# Intrinsic birefringence of a cubic crystal: solution key

**Question.** A plane wave travels in a transparent cubic crystal along the unit vector $\mathbf l=(l_1,l_2,l_3)$, whose components are the direction cosines with respect to the cube axes. Define

$$S=l_1^2l_2^2+l_2^2l_3^2+l_3^2l_1^2,\qquad P=l_1^2l_2^2l_3^2 .$$

Show that spatial dispersion of lowest order gives the birefringence

$$|\Delta n|=4\,\Delta n_{110}\sqrt{S^2-3P},$$

where $\Delta n_{110}$ is its magnitude along $[110]$. Find the directions of zero and of greatest birefringence. Apply the law to a model of barium fluoride at 157 nm.

## Premises and conventions

SI units are used, and fields vary as $\exp[i(\mathbf q\cdot\mathbf r-\omega t)]$ with real wave vector $\mathbf q=q\,\mathbf l$. The refractive index is $n=cq/\omega$, and $\kappa=\omega/c=2\pi/\lambda$ with $\lambda$ the vacuum wavelength, so $q=n\kappa$.

1. The crystal is homogeneous, non-magnetic, free of absorption, free of stress and free of external fields. It contains no free charge or current.
2. Its point group is $m\bar3m$. This group contains the inversion, the mirrors $x_i\to-x_i$, and the mirrors that exchange two cube axes.
3. The response is $E_i=\varepsilon_0^{-1}\eta_{ij}(\omega,\mathbf q)D_j$, with repeated indices summed. The tensor $\eta_{ij}$ is expanded in $\mathbf q$ up to second order.
4. The second-order part is small, and the indices are calculated to first order in it.

## (a) Form of the response tensor

Time-reversal invariance gives the Onsager relation $\eta_{ij}(\omega,\mathbf q)=\eta_{ji}(\omega,-\mathbf q)$. Inversion symmetry gives $\eta_{ij}(\omega,\mathbf q)=\eta_{ij}(\omega,-\mathbf q)$. The second relation removes the terms linear in $\mathbf q$, and the two together make $\eta_{ij}$ symmetric. Absence of absorption makes it Hermitian, so it is real and symmetric. Hence

$$\eta_{ij}=\eta^{(0)}_{ij}+\beta_{ijrs}\,q_rq_s .$$

Here $\beta_{ijrs}$ is symmetric in $i,j$. It may also be taken symmetric in $r,s$, because it is contracted with the symmetric product $q_rq_s$.

Under the mirror $x_1\to-x_1$, a tensor component changes sign if the index 1 occurs in it an odd number of times. Symmetry requires the component to be unchanged, so it must vanish. The same holds for the indices 2 and 3.

For $\eta^{(0)}_{ij}$ this leaves the diagonal entries. The mirrors that exchange axes make them equal, so $\eta^{(0)}_{ij}=\eta_0\delta_{ij}$.

For $\beta_{ijrs}$ each index must occur an even number of times. The exchange of axes then leaves three constants:

$$A=\beta_{1111},\qquad B=\beta_{1122},\qquad C=\beta_{1212},$$

together with the components obtained from these by permuting the axes and by the two index symmetries.

The contraction with $q_rq_s$ gives:

- for a diagonal entry, $Aq_i^2+B(q^2-q_i^2)$;
- for an off-diagonal entry, $\beta_{ijij}q_iq_j+\beta_{ijji}q_jq_i=2Cq_iq_j$.

Both cases are contained in the single formula (no sum over $i$)

$$\beta_{ijrs}q_rq_s=Bq^2\delta_{ij}+2Cq_iq_j+G\,q_i^2\delta_{ij},\qquad G=A-B-2C .$$

The diagonal entry confirms the coefficient $G$: $Bq^2+2Cq_i^2+(A-B-2C)q_i^2=Bq^2+(A-B)q_i^2$, as required. It is assumed that $G\ne0$.

## (b) Reduction to the transverse plane

Maxwell's equations for the plane wave are

$$\mathbf q\times\mathbf E=\omega\mu_0\mathbf H,\qquad \mathbf q\times\mathbf H=-\omega\mathbf D,\qquad \mathbf q\cdot\mathbf D=0 .$$

Eliminating $\mathbf H$ gives $\mathbf q\times(\mathbf q\times\mathbf E)=-\mu_0\omega^2\mathbf D$. The double cross product equals $\mathbf q(\mathbf q\cdot\mathbf E)-q^2\mathbf E=-q^2\Pi\mathbf E$, where

$$\Pi=1-\mathbf l\,\mathbf l^{T}$$

projects onto the plane perpendicular to $\mathbf l$. With $\mathbf E=\varepsilon_0^{-1}\eta\mathbf D$ and $\varepsilon_0\mu_0=1/c^2$,

$$\Pi\,\eta\,\mathbf D=\frac{\omega^2}{c^2q^2}\,\mathbf D=\frac1{n^2}\,\mathbf D .$$

Since $\mathbf D$ is transverse, $\mathbf D=\Pi\mathbf D$. The term $2Cq_iq_j$ gives nothing, because $\mathbf q\cdot\mathbf D=0$. The terms proportional to $\delta_{ij}$ multiply $\mathbf D$ by a number. The remaining term contains the matrix

$$M=\Pi\,\mathrm{diag}(l_1^2,l_2^2,l_3^2)\,\Pi .$$

Let $\mu_1$ and $\mu_2$ be the two eigenvalues of $M$ in the transverse plane. Since $M$ depends on $\mathbf l$ and not on $n$, its eigenvectors are the polarisations of $\mathbf D$. The index of each wave satisfies

$$\frac1{n^2}=\eta_0+(B+G\mu)\,\kappa^2n^2 .$$

## (c) Splitting of the index

Write $y=(B+G\mu)\kappa^2$ and $n_0=\eta_0^{-1/2}$. The equation $yn^4+\eta_0n^2-1=0$ has the solution

$$n^2=\frac{2}{\eta_0+\sqrt{\eta_0^2+4y}},$$

which is the branch that tends to $n_0^2$ as $y\to0$. Its derivative at $y=0$ is $d(n^2)/dy=-1/\eta_0^3=-n_0^6$. Since $d(n^2)=2n\,dn$, it follows that $dn/dy=-n_0^5/2$. To first order,

$$n=n_0-\frac{n_0^5\kappa^2}{2}\,(B+G\mu).$$

The constant $B$ shifts both waves equally. Subtraction gives

$$|\Delta n|=\frac{n_0^5\kappa^2|G|}{2}\,|\mu_1-\mu_2| .$$

The angular law now follows from the eigenvalue difference of $M$.

## (d) The eigenvalue difference

The sum and the product of the two eigenvalues suffice, because

$$(\mu_1-\mu_2)^2=(\mu_1+\mu_2)^2-4\mu_1\mu_2 .$$

**Sum.** The matrix $M$ has the further eigenvalue zero along $\mathbf l$, so its trace is $\mu_1+\mu_2$. The trace of $\mathrm{diag}(l_i^2)$ is 1, and its diagonal element along $\mathbf l$ is $\sum_i l_i^4$. Therefore

$$\mu_1+\mu_2=1-\sum_i l_i^4 .$$

Squaring $\sum_i l_i^2=1$ gives $\sum_i l_i^4+2S=1$, and hence $\mu_1+\mu_2=2S$.

**Product.** Let $\mathbf u$ and $\mathbf v$ be orthonormal vectors in the transverse plane. The determinant of $M$ restricted to this plane is

$$\mu_1\mu_2=\Big(\sum_i l_i^2u_i^2\Big)\Big(\sum_j l_j^2v_j^2\Big)-\Big(\sum_i l_i^2u_iv_i\Big)^2 .$$

Terms with $i=j$ cancel. Each pair $i<j$ collects into a square:

$$\mu_1\mu_2=\sum_{i<j}l_i^2l_j^2\,(u_iv_j-u_jv_i)^2 .$$

The brackets are, up to sign, the components of $\mathbf u\times\mathbf v=\pm\mathbf l$. For a pair $i,j$ the squared bracket is therefore $l_k^2$, where $k$ is the third index. Each of the three terms equals $P$, so $\mu_1\mu_2=3P$.

**Difference.** Consequently

$$|\mu_1-\mu_2|=\sqrt{4S^2-12P}=2\sqrt{S^2-3P},$$

$$|\Delta n|=n_0^5\kappa^2|G|\sqrt{S^2-3P}.$$

## (e) Normalisation along $[110]$

For $[110]$, $l_1^2=l_2^2=1/2$ and $l_3=0$. Then $S=1/4$ and $P=0$, so

$$\Delta n_{110}=\frac{n_0^5\kappa^2|G|}{4}.$$

Division eliminates the material constants:

$$\boxed{|\Delta n|=4\,\Delta n_{110}\sqrt{S^2-3P}}$$

The polarisations along $[110]$ follow from $\mathrm{diag}(1/2,1/2,0)$. The vector $\mathbf D$ along $[1\bar10]$ has $\mu=1/2$, and $\mathbf D$ along $[001]$ has $\mu=0$. For $G>0$ the wave polarised along $[001]$ has the larger index; for $G<0$ the order is reversed.

## (f) Directions of zero birefringence

Put $a=l_1^2l_2^2$, $b=l_2^2l_3^2$ and $d=l_3^2l_1^2$. Then $S=a+b+d$. Moreover,

$$ab+bd+da=P\,(l_1^2+l_2^2+l_3^2)=P .$$

The radicand becomes a sum of squares:

$$S^2-3P=\tfrac12\left[(a-b)^2+(b-d)^2+(d-a)^2\right]\ge0 .$$

It vanishes if and only if $a=b=d$. There are two cases.

- If no cosine is zero, $a=b$ gives $l_1^2=l_3^2$, and $b=d$ gives $l_2^2=l_1^2$. These are the body diagonals $\langle111\rangle$.
- If one cosine is zero, two of the products vanish, so the third must vanish too. A second cosine is then zero. These are the cube axes $\langle100\rangle$.

The birefringence therefore vanishes along the three cube axes and the four body diagonals, seven axes in all, and along no other direction.

## (g) Directions of greatest birefringence

Suppose first that $S\le1/4$. Since $P\ge0$, $S^2-3P\le1/16$. Equality requires $S=1/4$ and $P=0$.

Suppose next that $S>1/4$. Schur's inequality for non-negative $x,y,z$ reads

$$x(x-y)(x-z)+y(y-z)(y-x)+z(z-x)(z-y)\ge0 .$$

With $x=l_1^2$, $y=l_2^2$, $z=l_3^2$ and $x+y+z=1$, the left side equals $1-4S+9P$. Thus $3P\ge(4S-1)/3$, and

$$\frac1{16}-(S^2-3P)\ \ge\ \frac1{16}-S^2+\frac{4S-1}{3}=\Big(S-\frac14\Big)\Big(\frac{13}{12}-S\Big).$$

The condition $1-3S=\tfrac12[(x-y)^2+(y-z)^2+(z-x)^2]\ge0$ gives $S\le1/3$. Both factors are then positive, and $S^2-3P<1/16$.

The maximum of $|\Delta n|$ is therefore $\Delta n_{110}$. It requires $P=0$ and $S=1/4$: one cosine is zero, and the squares of the other two have sum 1 and product $1/4$, so each is $1/2$. These are the six face-diagonal axes $\langle110\rangle$.

Tilting the wave normal from $[001]$ toward $[100]$ carries it through one maximum of the birefringence, whereas tilting it toward $[110]$ carries it through a lower maximum and a zero before the greatest value is reached. The figure shows the ratio $|\Delta n|/\Delta n_{110}$ from the angular law along these two paths, against the angle from $[001]$. The first path peaks at $[101]$ with the ratio 1; the second has its lower maximum of 1/3 at $[112]$, vanishes at $[111]$ and ends at $[110]$ with the ratio 1.

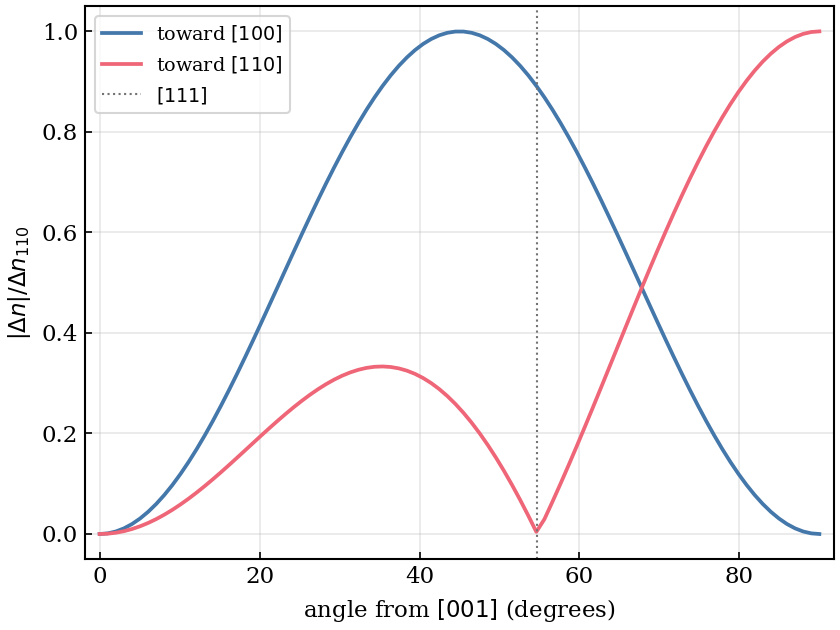

| Direction | $S$ | $P$ | $\lvert\Delta n\rvert/\Delta n_{110}$ |
|---|---:|---:|---:|
| $[100]$ | 0 | 0 | 0 |
| $[111]$ | 1/3 | 1/27 | 0 |
| $[112]$ | 1/4 | 1/54 | 1/3 |
| $[210]$ | 4/25 | 0 | 16/25 |
| $[110]$ | 1/4 | 0 | 1 |

## (h) Numerical illustration: a model of barium fluoride at 157 nm

The model crystal has the assumed point group $m\bar3m$, an assumed index $n_0$ = 1.65 and an assumed $\Delta n_{110}$ = 3 × 10⁻⁶. Absorption and stress are assumed absent. The results below belong to this model.

A lens element has its optical axis along $[111]$. Inside it, a wave normal is tilted by $\theta$ = 20° from this axis toward $[110]$. The unit vector perpendicular to $[111]$ in the plane of tilt is $[11\bar2]/\sqrt6$, so

$$l_1=l_2=\frac{1}{\sqrt3}\Big(\cos\theta+\frac{\sin\theta}{\sqrt2}\Big),\qquad l_3=\frac{1}{\sqrt3}\big(\cos\theta-\sqrt2\,\sin\theta\big).$$

**Direction.** The cosines are $l_1=l_2$ = 0.68216 and $l_3$ = 0.26327. They give $S$ = 0.28105 and $P$ = 0.015009.

**Birefringence.** The angular factor is $4\sqrt{S^2-3P}$ = 0.737, and hence $|\Delta n|$ = 2.21 × 10⁻⁶.

**Check against the index equation.** Take $G>0$ and $B=0$. Part (e) gives $G\kappa^2=4\Delta n_{110}/n_0^5$ = 9.81 × 10⁻⁷. Solving the equation of part (b) for the two eigenvalues of $M$, without the first-order expansion, gives an index difference of 2.21 × 10⁻⁶. This agrees with the angular law to within one part in 1000.

**Retardation.** Two waves with the common normal $\mathbf l$ acquire the optical path difference $|\Delta n|L$ over a distance $L$ along $\mathbf l$. For $L$ = 20 mm it is

**44.2 nm, or 0.282 wavelengths.**